\paragraph{A wrong attempt, flagged in advance.}
Equations~(\ref{eq:bad}) and~(\ref{eq:badtime}) below are wrong: they combine a radius-independent surface stress with a film that stays uniform. The quantity sought is the time in which a water film under ethanol vapour thins from a uniform $h_0=$ 10~\textmu m to a thickness $h$. The wafer has diameter $2R=$ 200~mm and turns at 600~rpm, with angular velocity $\omega$.

\paragraph{Beside the premises.}
The film is a Newtonian model liquid with assumed density $\rho=$ 1000~kg/m$^3$ and assumed viscosity $\mu=$ 0.001~Pa\,s. The vapour is assumed to hold the surface tension at the steady profile
\begin{equation}
\gamma(r)=\gamma(0)+\Delta\gamma\,\frac{r^2}{R^2},
\label{eq:gamma}
\end{equation}
with an assumed $\Delta\gamma=$ 0.02~N/m. The stress $\tau=d\gamma/dr$ counts as positive outward. The flow is axisymmetric and obeys lubrication theory, with viscous force balancing centrifugal force. Coriolis force and other inertia in the rotating frame, gravity, capillary and disjoining pressures, gas drag and mass exchange with the vapour are omitted. Liquid leaves freely at the rim. All results belong to this model.

\paragraph{Where the flux comes from.}
At height $z$ the radial velocity obeys $\mu\,\partial_z^2u=-\rho\omega^2r$, with $u=0$ at $z=0$ and $\mu\,\partial_zu=\tau$ at $z=h$. Hence
\begin{equation}
u=\frac{\rho\omega^2r}{\mu}\left(hz-\frac{z^2}{2}\right)+\frac{\tau z}{\mu}.
\end{equation}
Integration over $z$ gives the flux per unit circumference,
\begin{equation}
q=\frac{a\,r h^3}{2}+\frac{\tau h^2}{2\mu},\qquad a=\frac{2\rho\omega^2}{3\mu},
\label{eq:flux}
\end{equation}
and conservation of volume requires
\begin{equation}
\frac{\partial h}{\partial t}=-\frac1r\frac{\partial(rq)}{\partial r}.
\label{eq:cont}
\end{equation}
Here $a=$ 0.00263~\textmu m$^{-2}$\,s$^{-1}$.

\paragraph{The attempt (wrong).}
``The surface tension rises by $\Delta\gamma$ over the distance $R$, so take the constant stress $\tau_0=\Delta\gamma/R=$ 0.200~Pa. The film is uniform, so its volume is $\pi R^2h$, and it drains through the rim:
\begin{equation}
\pi R^2\frac{dh}{dt}=-2\pi R\left(\frac{aRh^3}{2}+\frac{\tau_0h^2}{2\mu}\right).
\label{eq:bad}
\end{equation}
Thus $dh/dt=-ah^3-b_{\rm w}h^2$ with $b_{\rm w}=\tau_0/(\mu R)$, and
\begin{equation}
t_{\rm w}=\int_h^{h_0}\frac{d\eta}{a\eta^3+b_{\rm w}\eta^2}.
\label{eq:badtime}
\end{equation}
Reaching 1~\textmu m takes 126~s.''

\paragraph{The symptom.}
Put the constant stress and the uniform starting film into the local law~(\ref{eq:cont}):
\begin{equation}
\left.\frac{\partial h}{\partial t}\right|_{t=0}=-ah_0^3-\frac{\tau_0h_0^2}{2\mu r}.
\label{eq:symptom}
\end{equation}
A uniform film must thin at one rate at every radius, but this rate depends on $r$. It is 2.73~\textmu m/s at the rim and 4.63~\textmu m/s at $r=$ 5~mm, and it diverges towards the axis. The stress drives the same flux across every circle, so each ring loses more through its longer outer boundary than it gains through its inner one. That loss is proportional to the ring's width, whereas its area is proportional to width times radius.

\paragraph{The faulty line.}
It is Eq.~(\ref{eq:bad}). The $h$ on its left is the mean thickness and the $h$ on its right is the rim thickness; under constant stress Eq.~(\ref{eq:symptom}) separates the two from the first instant. A check of total volume at $t=0$ misses this, because the area average of $1/(2r)$ is $1/R$, so that the average of Eq.~(\ref{eq:symptom}) reproduces the attempt's initial rate. Keeping a constant stress means solving Eq.~(\ref{eq:cont}) for $h(r,t)$.

\paragraph{The mend: which stress keeps the film uniform?}
For a uniform film and a general steady $\tau(r)$, Eqs.~(\ref{eq:flux}) and~(\ref{eq:cont}) give
\begin{equation}
\frac{\partial h}{\partial t}=-ah^3-\frac{h^2}{2\mu}\,\frac1r\frac{d(r\tau)}{dr}.
\end{equation}
The right side is independent of $r$ if and only if $r^{-1}d(r\tau)/dr$ is a constant, say $2s$. Then $\tau=sr+C/r$, and a finite stress on the axis sets $C=0$. The profile~(\ref{eq:gamma}) has this form, with $s=2\Delta\gamma/R^2=$ 4~Pa/m. Therefore
\begin{equation}
\frac{dh}{dt}=-ah^3-bh^2,\qquad b=\frac{s}{\mu},
\label{eq:good}
\end{equation}
with $b=$ 0.00400~\textmu m$^{-1}$\,s$^{-1}$. The rim stress is $sR=2\tau_0$, so the attempt's coefficient is $b_{\rm w}=b/2$.

\paragraph{The integration, written out.}
With $y=1/h$, Eq.~(\ref{eq:good}) becomes $dy/dt=(a+by)/y$, so
\begin{equation}
dt=\left(\frac1b-\frac{a}{b}\,\frac{1}{a+by}\right)dy.
\end{equation}
For $a,b>0$, integration from $1/h_0$ to $1/h$ yields
\begin{equation}
t=\frac1b\left(\frac1h-\frac1{h_0}\right)-\frac{a}{b^2}\ln\frac{a+b/h}{a+b/h_0}.
\label{eq:time}
\end{equation}
As $b\to0$ this tends to the centrifugal time $(h^{-2}-h_0^{-2})/(2a)$, and as $a\to0$ to the Marangoni time $(h^{-1}-h_0^{-1})/b$. The two terms of Eq.~(\ref{eq:good}) are equal at $h_*=b/a=$ 1.52~\textmu m; below this thickness the Marangoni term is the larger.

The thinning time $t$ of Eq.~(\ref{eq:time}) is plotted against the final thickness $h$, together with its two limits and the wrong time $t_{\rm w}$, for $h_0=$ 10~\textmu m, 600~rpm and $\Delta\gamma=$ 0.02~N/m. It lies below both limits, close to the centrifugal time well above $h_*$ and approaching the Marangoni time well below $h_*$. The wrong time stays near $t$ while rotation dominates and rises further above it as the Marangoni term takes over.

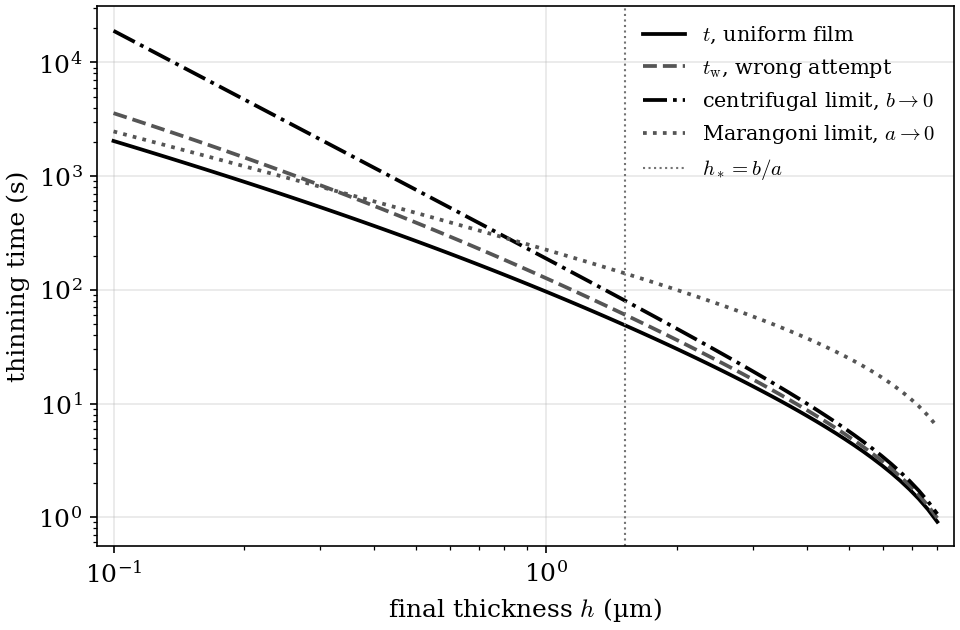

\paragraph{The size of the error.}
The wrong time is Eq.~(\ref{eq:time}) with $b/2$ in place of $b$:
\begin{center}
\begin{tabular}{cccc}
$h$ (\textmu m) & $t$ (s) & $t_{\rm w}$ (s), wrong & $t_{\rm w}/t-1$ \\
\hline
3 & 14.2 & 16.3 & 15\,\% \\
1 & 96.3 & 126 & 31\,\% \\
0.3 & 535 & 834 & 56\,\% \\
\end{tabular}
\end{center}
At each intermediate thickness $\eta$, the attempt stretches the time step by the factor
\begin{equation}
\frac{a\eta+b}{a\eta+b/2}=1+\frac{1}{1+2\eta/h_*},
\end{equation}
which lies between 1 and 2 and grows as the film thins. Hence $t<t_{\rm w}<2t$, and the ratio $t_{\rm w}/t$ tends to 2 as $h\to0$. For the target of 1~\textmu m, the model film needs 96.3~s, and the attempt overestimates this by 30.0~s.